The spacer of a Ge/Si stack as a strain filter

The question. A thin coherent Ge layer of thickness h₀ + a cos kx lies under a Si spacer of thickness d = 50 nm with a flat, free surface. How does the in-plane dilation of that surface respond when the spacer, the period, the misfit, the temperature, the boundary condition or the number of buried layers is changed? The reference case has an assumed period L = 2π/k = 200 nm, an assumed amplitude a = 1 nm and an assumed misfit e = 0.04, so the numbers below belong to this model.

On "misfit". Here e is the relative excess of the layer's free lattice parameter over that of Si. It enters as a stress-free strain, equal in all three directions. Strains are measured from the unstrained Si lattice and are positive in tension. The solid fills z > 0, with z the depth, and the substrate fixes the mean lateral spacing. Nothing varies or moves along y, so the in-plane dilation ε_xx + ε_yy equals ε_xx.

On the elastic constants. Layer and spacer are given the same linear isotropic elasticity, with the Voigt averages of Si as Lamé constants: λ = (C₁₁ + 4C₁₂ − 2C₄₄)/5 and μ = (C₁₁ − C₁₂ + 3C₄₄)/5. The compiled values C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018) give μ = 68.0 GPa and a Poisson ratio ν = λ/[2(λ + μ)] = 0.218.

On "thin". For a < h₀ ≪ d and kh₀ ≪ 1 the layer is treated as a sheet at depth d. Its uniform part lifts the spacer without straining it in the plane. There remains the stress-free strain ε* = e a cos kx δ(z − d).

Where the factor k comes from. Hooke's law reads σ_ij = λ(tr ε)δ_ij + 2με_ij − (3λ + 2μ)ε*δ_ij. A displacement u = ∇φ satisfies equilibrium if ∇²φ = βε*, with β = (3λ + 2μ)/(λ + 2μ) = (1 + ν)/(1 − ν). In an unbounded solid the decaying solution is

φ = −[βea/(2k)] exp(−k|z − d|) cos kx.

Strain takes two derivatives, which turn 1/k into k. On the plane z = 0,

ε_xx = −ε_zz = S cos kx, ε_xz = S sin kx, S = ½ βeak exp(−kd).

Where 2(1 + ν) comes from. This field leaves the stresses σ_zz = −2μS cos kx and σ_xz = 2μS sin kx on z = 0, and a free surface must carry neither. They are cancelled by the biharmonic Airy function

χ = −(2μS/k²)(1 + 2kz) exp(−kz) cos kx,

with σ_xx = ∂²χ/∂z², σ_zz = ∂²χ/∂x² and σ_xz = −∂²χ/∂x∂z. At the surface it adds σ_xx = 6μS cos kx and σ_zz = 2μS cos kx. In plane strain the added ε_xx is [(1 − ν)σ_xx − νσ_zz]/(2μ) = (3 − 4ν)S cos kx. The total is 4(1 − ν)S cos kx, that is,

ε_xx = D cos kx, D = 2(1 + ν) e a k exp(−kd). (1)

For e > 0 the surface is stretched above the thick parts of the layer. The reference case has kd = 1.57 and D = D₀ = 6.36 × 10⁻⁴.

On "filter". The factor k suppresses long periods and the exponential suppresses short ones. At fixed a and e,

∂ ln|D|/∂ ln L = kd − 1, ∂ ln|D|/∂ ln d = −kd. (2)

At equal a the spacer therefore transmits most strongly the period 2πd, here 314 nm.

What the next layer feels. A uniform coherent film of misfit e on this surface, in the limit of vanishing thickness, has the elastic strains ε₁ = −e + D cos kx and ε₂ = −e, and no normal stress. Its energy density is w = [μ/(1 − ν)](ε₁² + ε₂² + 2νε₁ε₂). To first order in D,

w = Me² − MeD cos kx, M = 2μ(1 + ν)/(1 − ν). (3)

The energy is lowest above the thick parts of the buried layer. Its relative modulation is D₀/e = 1.59 %, and its amplitude is MeD₀ = 5.39 × 10⁶ J/m³.

Change 1: another spacer thickness. By (2), a thicker spacer lowers D at every period, and by a larger factor at shorter periods. The condition kd = 1 thus selects a period for a given spacer, but no spacer for a given period.

In numbers, doubling d multiplies D by exp(−kd) = 0.208, and halving d multiplies it by exp(kd/2) = 2.19. Doubling d also moves the preferred period to 628 nm and halves the peak value 2(1 + ν)(ea/d) exp(−1).

The period L runs along the logarithmic axis of the plot, which shows D from (1) for spacers of 25, 50 and 100 nm at fixed a = 1 nm and e = 0.04. Each curve peaks at L = 2πd, so a thicker spacer has a lower peak at a longer period. The curves never cross: at any given period, the thinnest spacer transmits the most strain.

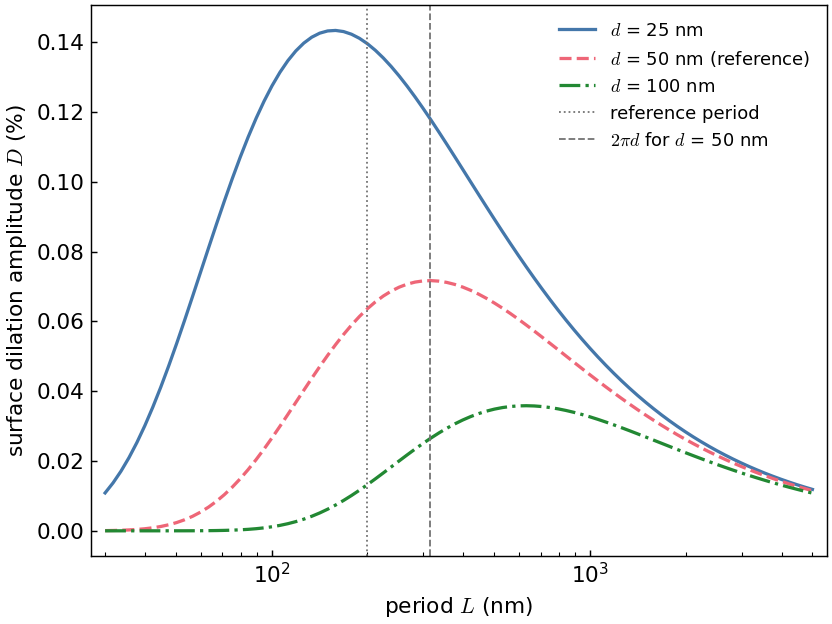

Change 2: another period at equal a. Since kd > 1, the reference period lies on the short side of the peak. Shortening it lowers D, and lengthening it slightly raises D. Doubling it steps over the peak, so the local slope (2) does not settle the sign of that change.

In numbers, halving L multiplies D by 2 exp(−kd) = 0.416. Doubling L multiplies D by ½ exp(kd/2), which exceeds 1 when kd > 2 ln 2. The reference case meets this condition, and the factor is 1.10. The largest factor available, at L = 2πd, is exp(kd − 1)/(kd) = 1.13.

Change 3: a longer period at equal slope. If a grows in proportion to L, the product ak is fixed and the exponential alone varies. Then D rises steadily with L, and there is no preferred period.

In numbers, doubling both a and L multiplies D by exp(kd/2) = 2.19. This equals the effect of halving the spacer, because (1) is unchanged when a, L and d are scaled together.

Change 4: another misfit. Halve e in both the buried layer and the next one, as a model of SiGe alloy layers. The strain is linear in e and the energy is quadratic, so both fall, the energy by the larger factor. The preferred period does not contain e and stays put.

In numbers, D falls to 3.18 × 10⁻⁴ and the energy amplitude to a quarter, 1.35 × 10⁶ J/m³, while the relative modulation D/e is unchanged. Reversing the sign of e in both layers turns the stretching into compression but preserves the product eD. The energy minima then remain above the thick parts.

Change 5: heating. The compiled linear expansion coefficients at 293 K are 5.7 ppm/K for Ge and 2.6 ppm/K for Si (Kaye and Laby). Assign the reference misfit to that temperature, and take these coefficients and the elastic constants as independent of temperature. Ge expands more than Si, so e and D rise. The common expansion leaves ak and kd unchanged.

In numbers, to first order in the strains a rise of ΔT = 600 K adds Δe = (α_Ge − α_Si)ΔT = 0.00186. This raises D by Δe/e = 4.65 %.

Change 6: no free surface. Cover the stack with an unbounded thickness of Si and observe the same plane. The surface term (3 − 4ν)S has the sign of S, so its removal lowers the dilation.

In numbers, the amplitude falls from 4(1 − ν)S to S, a factor 1/[4(1 − ν)] = 0.320. This factor does not depend on k, so the preferred period is still 2πd.

Change 7: more buried layers. Put N identical sheets at depths d, 2d, …, Nd. Their fields add, each weaker than the one above by q = exp(−kd). Modulations in phase raise the surface amplitude to

D_N = D(1 − q^N)/(1 − q). (4)

If successive layers are shifted by half a period, −q replaces q and the amplitude falls below D. For layers in phase, D_N is proportional to the sum of k exp(−nkd) over n = 1, …, N. It is stationary when k⟨z⟩ = 1, where ⟨z⟩ is the mean of the depths nd weighted by qⁿ. For N > 1 this mean exceeds d, so the peak moves to a longer period.

In numbers, five layers at the reference period give D₅/D₀ = 1.26 in phase and 0.828 with alternating phase. For five layers in phase, solving k⟨z⟩ = 1 puts the peak at 674 nm, against 314 nm for one layer. As N → ∞ at fixed k, (4) becomes 2(1 + ν)(ea/d) t/[exp(t) − 1], with t = kd. Since [exp(t) − 1]/t = 1 + t/2 + t²/6 + … increases with t, the response of the infinite in-phase stack rises steadily with the period and has no peak at finite L.